A graph can hold a quantity that has no axis of its own. On logarithmic plots it often sits where two limiting laws meet. Here we use such a meeting point to find how far heat-carrying sound waves travel inside a cold glass before they are absorbed.

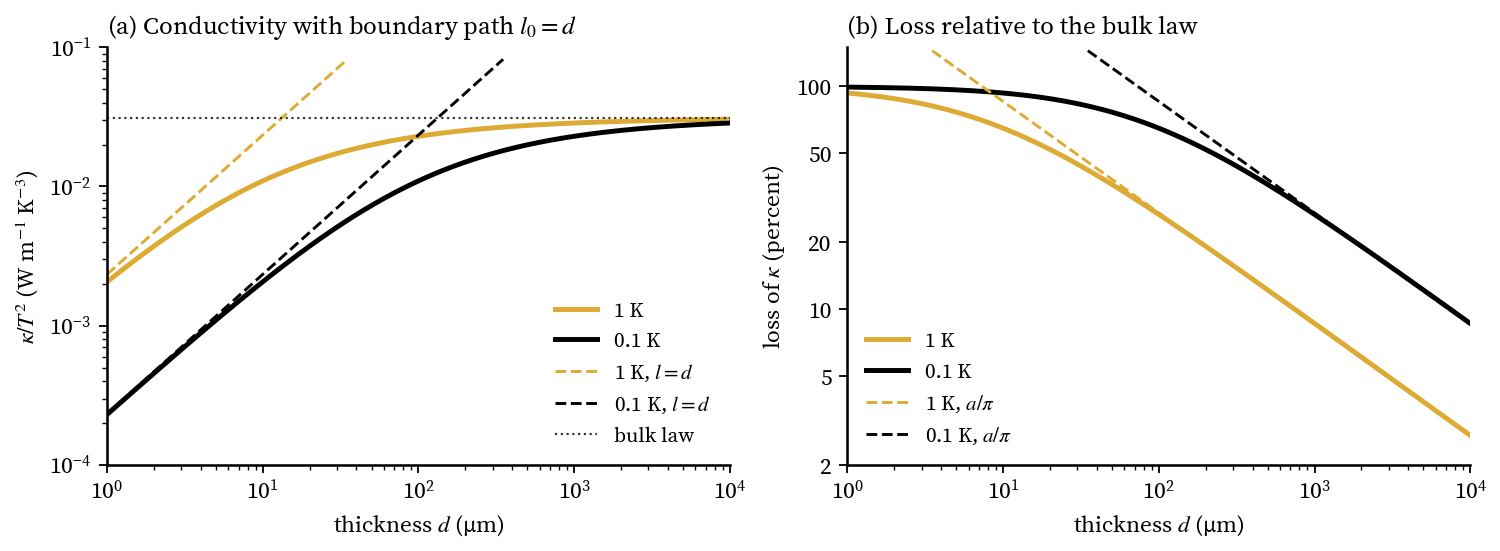

**Step 1: Know what the lines assume.**
The curves come from a model of a silica-like glass with rough typical material values. Heat is carried by phonons, the quanta of sound. They are absorbed by atoms or small groups of atoms that can tunnel between two nearby positions. The faces of the sample also stop phonons, after a path roughly set equal to the thickness $d$.

Panel (a) shows the thermal conductivity $\kappa$ divided by $T^2$. In a very large sample of this model $\kappa$ grows as $T^2$, so the division turns the bulk law into one dotted horizontal line for both temperatures. The dashed lines describe the opposite extreme: absorption inside the glass is ignored, and every phonon travels exactly $d$.

**Step 2: Let the two limits meet.**
For phonons that all have the same path $l$, kinetic theory gives

$$\kappa=\tfrac13\,c\,v\,l,$$

where $c$ is the heat capacity per volume and $v$ the sound speed. Along a dashed line, $l=d$. Where that line meets the dotted one, $d$ is therefore the single path that would reproduce the bulk conductivity. Call it $l^*$. It is an average over all phonons, weighted by their heat capacity and speed.

Do it for 0.1 K. The black dashed line reaches the dotted line slightly to the right of $10^2$, at about 130 µm. That is $l^*$ at 0.1 K, a length plotted nowhere.

Now read $l^*$ at 1 K from the yellow dashed line, and compare the two. Their ratio tells you how the path changes with temperature: $l^*\propto 1/T$. Warmer glass is filled with phonons of higher frequency, and these are absorbed sooner.

The rough treatment of the faces doesn't affect this result. The dotted line contains no faces, and the dashed line serves only as a ruler for length.

**Step 3: Test whether one average is enough.**
Suppose every phonon really had the path $l^*$. Adding the two chances of being stopped gives $1/l=1/l^*+1/d$, so the fraction of the bulk conductivity lost would be

$$\frac{l^*}{l^*+d}.$$

For a plate of $10^4$ µm, or 1 cm, at 0.1 K, this predicts

$$\frac{130}{130+10\,000}\approx1.3\ \text{percent}.$$

Compare that with the right-hand end of the solid black curve in panel (b). The loss there is several times larger, although the plate is more than seventy times thicker than the average path.

The slope shows why. With a single path, making a thick plate ten times thicker would cut the loss about tenfold. Follow the black curve from $10^3$ to $10^4$ µm: the loss falls only by a factor of about three, close to $\sqrt{10}$. So

$$\text{loss}\propto\frac1{\sqrt d}.$$

This is the mark of a wide spread of paths, with a few phonons travelling very far. In this model they are the low-frequency ones. Their path grows as $1/\omega^2$, where $\omega$ is the angular frequency. One factor of $\omega$ comes from the weaker coupling of slow waves. The other arises because a warm tunnelling system is almost as likely to emit a slow phonon as to absorb one.

The faces mainly stop phonons whose path would exceed $d$, which means those below a limiting frequency proportional to $1/\sqrt d$. At the low-frequency end, equal steps in frequency carry nearly equal amounts of heat in the bulk. The lost share therefore follows the limiting frequency, and you get the slope in the figure.

**Step 4: Go beyond the axis.**
How thick must a plate be at 0.1 K for its conductivity to lie only 2 percent below the bulk law? The horizontal axis stops at 1 cm, where the loss is still above 8 percent, but the slope carries you further. It holds as long as nothing else stops the far-travelling phonons first. At 0.1 K the next process in the glass, a delayed response of the tunnelling systems to strain, leaves them paths of at least 30 m. At 1 K it can stop them within a few centimetres, so don't extend the yellow curve this way.

1. Find the thickness at which the solid black curve crosses 20 percent.
2. You need a loss ten times smaller. Since the loss goes as $1/\sqrt d$, multiply the thickness by $10^2$.
3. Convert to centimetres. You should land near 18 cm.

A single path would have asked for only about fifty times your $l^*$ at 0.1 K. Work that out too: the plate must be more than twenty-five times thicker than that.

This second estimate does depend on how the faces are treated. For heat flowing along a plate with rough faces, a fuller calculation gives a loss about two-thirds as large at 1 cm. The required thickness varies as the square of that loss, so it shrinks to $(2/3)^2\approx0.44$ of your value, about 8 cm.

The same method works on other plots of this kind. The meeting point of two limiting laws gives a typical scale, and the slope beyond it shows how far you can trust a single typical value.